The prescribed current in the snowplow model of a xenon pinch

In a pinch discharge, the magnetic field of an axial current drives a column of gas toward its axis. The snowplow model gives the time this takes when the current rises as I = S t with a fixed slope S. That form prescribes the current, whatever the gas does. Below, the moving gas is allowed to act back on the circuit, and the resulting correction is derived and evaluated for a xenon fill at 10 Pa. SI units are used.

1. The snowplow result

The model rests on four mechanical premises:

• The gas starts at rest, with uniform mass density ρ, in a cylinder of radius r0 and length ℓ between flat electrodes.
• The current flows in a thin cylindrical sheath of radius r(t), which starts at r0. It returns through a fixed coaxial conductor.
• All gas overtaken by the sheath joins it and moves with it.
• Gas pressure is left out of the force balance.

The implosion time tp is the time at which r reaches zero.

Per unit length, the sheath has collected the mass πρ(r0² − r²). The field just outside it is B = μ0I/(2πr). The magnetic pressure B²/(2μ0), acting on the circumference 2πr, gives an inward force μ0I²/(4πr) per unit length. The momentum balance is

d/dt [πρ(r0² − r²) dr/dt] = −μ0I²/(4πr).   (1)

Now insert I = S t and define x = r/r0 and τ = t/t0, with

t0 = [4π²ρr0⁴/(μ0S²)]^(1/4).   (2)

All the parameters cancel, leaving

d/dτ [(1 − x²) dx/dτ] = −τ²/x.   (3)

The implosion time is therefore t0 multiplied by a pure number. For the early motion, try x = 1 − aτ². To lowest order the left side of (3) is −12a²τ² and the right side is −τ². Inward motion requires a = 1/√12, so

r/r0 = 1 − (t/t0)²/√12 + …   (4)

2. Where the assumption enters

The prescribed current entered in the step from (1) to (3). To drop it, we need a circuit. Take a source of constant voltage V0, connected at t = 0 to a loop with no resistance and no initial current. Let L0 be the inductance of the whole loop when the sheath is at r0.

As the sheath moves inward, the magnetic field fills the space between r and r0. Integrating B over this region gives the added flux (μ0ℓI/2π) ln(r0/r). The loop inductance is thus

L = L0 + (μ0ℓ/2π)Λ, with Λ = ln(r0/r).   (5)

Faraday's law gives V0 = d(LI)/dt, and hence LI = V0t. The current is

I = S t/(1 + βΛ), with S = V0/L0 and β = μ0ℓ/(2πL0).   (6)

S is now the initial slope of the current. The new parameter β is the inductance added when the radius shrinks by a factor e, divided by L0. The linear ramp is the limit β → 0.

The energy balance shows what that limit leaves out. Multiplying the circuit equation by I gives

V0I = d(LI²/2)/dt + (I²/2) dL/dt.

By (5), the last term equals [μ0ℓI²/(4πr)](−dr/dt), which is the total magnetic force times the inward speed. The power delivered to the sheath thus passes through the change of inductance. Prescribing I = S t keeps this power in the mechanics but omits its effect on the current.

Inserting (6) into (1), with the same t0 as before, replaces (3) by

d/dτ [(1 − x²) dx/dτ] = −τ²/[x(1 + βΛ)²].   (7)

3. First correction to the early motion

Let y = 1 − x be the fraction of the radius already travelled, so that Λ = −ln(1 − y). Define G = y² − y³/3. Its derivative is dG/dy = y(2 − y) = 1 − x², the fraction of the gas collected. Equation (7) becomes

d²G/dτ² = τ² f(y), with f(y) = 1/[(1 − y)(1 + βΛ)²].   (8)

For small y,

f = 1 + (1 − 2β)y + (1 − 3β + 3β²)y² + …   (9)

Two effects compete in the linear term. The smaller radius strengthens the force, giving the 1, and the added inductance weakens it, giving the −2β.

Put y = τ²/√12 + bτ⁴ + … into G. This gives

G = τ⁴/12 + (2b − 1/36)τ⁶/√12 + …

The τ² terms on the two sides of (8) agree for any β. The τ⁴ terms agree if 30(2b − 1/36) = 1 − 2β, which fixes b. The motion is

r/r0 = 1 − τ²/√12 − (11/360 − β/30)τ⁴ + …   (10)

The leading term (4) survives, because the sheath has added no inductance at the instant it starts. The first correction is an outward shift of r0βτ⁴/30. To the same accuracy, (6) gives the current as I = S t (1 − βτ²/√12 + …).

4. First correction to the implosion time

Equation (10) is an expansion about the start, whereas the implosion time requires the whole path. Since the end of the path lies at the known position y = 1, we take y as the independent variable and solve for the time.

Define the scaled inward momentum P = dG/dτ and the time variable u = τ²/√12. Multiplying (8) by P and integrating from the start gives

P² = (4√3)·K(y), with K(y) = ∫₀^y u(z) z(2 − z) f(z) dz.   (11)

Here z is an integration variable running along the path. Since dτ = dG/P, the arrival time at y is

τ(y) = ∫₀^y z(2 − z) dz/√[(4√3)·K(z)].   (12)

These two equations are coupled, because K contains the arrival time through u. Differentiating (12) and squaring combines them into

y²(2 − y)² u = 6(du/dy)² K.

Insert u = y + a1 y² + a2 y³ + … and use (9) in K. The y³ terms agree as they stand. The y⁴ terms require

a1 − 1 = (3/4)(a1 + 1/2 − 2β) + 4a1,

and the y⁵ terms fix a2 in the same way. The result is

u = y − (11/30 − 2β/5)y² + (2/315 − 19β/210 − β²/140)y³ + …   (13)

We use this cubic for u inside (11), keep the complete function f with its singularity on the axis, and integrate (11) and (12) numerically. This gives the arrival time for a chosen β.

To isolate the first correction, write u = u0 + βu1 and K = K0 + βK1 to first order in β. From (13),

u0 = y − 11y²/30 + 2y³/315,
u1 = 2y²/5 − 19y³/210.

Expanding 1/(1 + βΛ)² as 1 − 2βΛ gives

K0(y) = ∫₀^y u0 z(2 − z) dz/(1 − z),
K1(y) = ∫₀^y (u1 − 2Λu0) z(2 − z) dz/(1 − z),   (14)

with u0, u1 and Λ evaluated at z. The term −2Λu0 is the loss of force caused by the added inductance. The term u1 is positive and offsets part of that loss: a delayed sheath reaches each radius when the source has been driving the circuit for longer.

Expanding the square root in (12) now gives τ(y) = σ(y)[1 + βκ(y)], where

σ(y) = ∫₀^y z(2 − z) dz/√[(4√3)·K0],
κ(y) = −[1/(2σ(y))] ∫₀^y (K1/K0) z(2 − z) dz/√[(4√3)·K0].   (15)

Thus σ is the scaled arrival time for the prescribed current, and βκ is the fractional delay. For small y, (13) gives κ = y/5.

The product βΛ grows without limit on the axis, so the convergence of κ(1) needs a check. Near the axis K0 grows in proportion to Λ and K1 in proportion to −Λ². The second integrand in (15) therefore grows as √Λ. The integral of √Λ over the whole path is √π/2, so κ(1) is finite.

Evaluating (15) at y = 1 gives the implosion time with its first correction:

tp = 1.48 t0 (1 + 0.24 β).   (16)

Carrying the series (13) one order further, to y⁴, changes σ(1) by less than one part in a thousand and κ(1) by less than one part in a hundred.

5. Size of the correction in xenon

Take a model source filled with xenon at 10 Pa, treated as an ideal gas of atomic mass M = 131.3 amu. The following parameters are assumed, and the results belong to this model source:

• gas temperature T = 300 K
• initial radius r0 = 3 mm
• column length ℓ = 5 mm
• initial loop inductance L0 = 10 nH
• source voltage V0 = 3 kV

With p the fill pressure and kB the Boltzmann constant, the density is ρ = pM/(kB T) = 5.26 × 10⁻⁴ kg/m³. The initial current slope is S = 300 A/ns. Equation (2) gives t0 = 62.1 ns, and the prescribed current gives an implosion time of 91.9 ns.

The inductance parameter is β = 0.10. By (16), the implosion is delayed by 2.4 %, or 2.2 ns.

To see how the delay depends on the circuit, take two further assumed values of L0 and adjust V0 to keep S, and therefore t0, unchanged. The last column comes from (11) to (13) without expansion in β.

L0 (nH) | V0 (kV) | β | First-order delay (%) | Unexpanded delay (%)
20 | 6.0 | 0.050 | 1.2 | 1.2
10 | 3.0 | 0.10 | 2.4 | 2.4
5 | 1.5 | 0.20 | 4.9 | 4.7

In each row the first-order delay is within a tenth of the unexpanded one. At equal initial slope, the circuit with the lowest inductance gives the latest implosion.

The fractional delay is about a quarter of β. By (2), the time varies as S^(−1/2), so an added inductance βL0 present from the start would give a fractional delay of β/2 to first order. In the model source, the sheath adds less than βL0 for most of the implosion. With the prescribed current, 80 % of the implosion time has passed when the sheath reaches r0/2. At that radius, for β = 0.10, the current (6) is 6.5 % below S t.

The inductance parameter β is varied in the figure at fixed S and t0, with the first-order delay (16) drawn as a line and the three unexpanded delays of the table as points. The points lie close to the line, and even at β = 0.20 the unexpanded delay is 4.7 % against the first-order 4.9 %. The steeper line, β/2, shows that the inductance βL0 would delay the implosion about twice as much if it were present from the start.

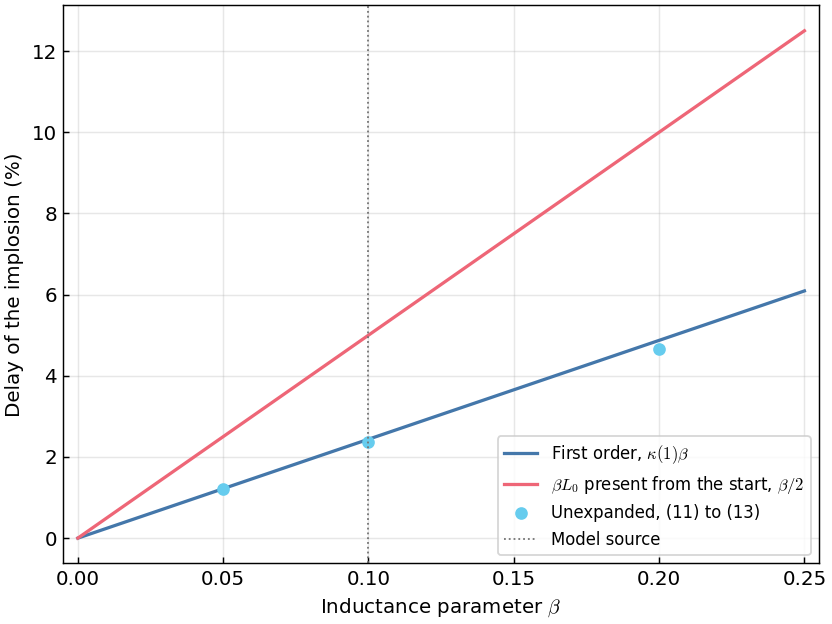

6. Current, speed and energy late in the implosion

With the prescribed current, K0 and hence the speed diverge on the axis. We therefore compare the two descriptions at a finite radius, chosen as r = r0/10. The inward speed v and the kinetic energy E of the sheath are

v = (r0/t0) P/(1 − x²),
E = (1/2) πρr0²ℓ (1 − x²) v².

At a fixed radius, (11) makes v proportional to √K and E proportional to K. The first-order fractional changes are therefore βκ for the arrival time, β(κ − Λ) for the current, βK1/(2K0) for the speed and βK1/K0 for the energy. For β = 0.10 the values are as follows. The circuit column and the change beside it use (11) to (13) without expansion in β.

Quantity at r0/10 | Prescribed current | Circuit current | Change (%) | First-order change (%)
Arrival time (ns) | 89.9 | 91.7 | 2.1 | 2.1
Current (kA) | 27.0 | 22.4 | −17 | −21
Speed (km/s) | 122 | 109 | −11 | −13
Kinetic energy (J) | 0.55 | 0.44 | −21 | −26

The fractional loss of kinetic energy is more than five times the fractional delay of the implosion. The local expansion parameter is βΛ, which has reached 0.23 at this radius, and the first-order formulas overstate the losses of current, speed and energy.

7. Consequences and range of validity

The parameter β contains the column length and the loop inductance, but not the gas density. The fractional delay is therefore the same at any fill pressure, while the implosion time itself scales as p^(1/4) at fixed temperature. The scaling (2) holds for the coupled circuit at fixed β, with a different numerical prefactor.

Suppose the density is inferred from the implosion time and the initial slope S with the prescribed-current formula. Since the inferred density goes as tp⁴, it comes out too high by the fraction 4κ(1)β to first order. For the model source the unexpanded figure is 9.9 %.

The delay can be removed by raising the voltage, which leaves β unchanged and shortens t0 in proportion to V0^(−1/2). The model source needs an increase of 4.8 %. At a fixed radius, E is proportional to 1/t0² and hence to V0. After this adjustment the kinetic energy at r0/10 is still 17 % below the prescribed-current value, so restoring the timing does not restore the energy.

These results hold for a thin cylindrical sheath that collects all the gas, with no gas pressure, driven by a constant voltage through a loop without resistance. Equation (10) further requires small τ, and (16) is first order in β, with coefficients evaluated from the cubic (13).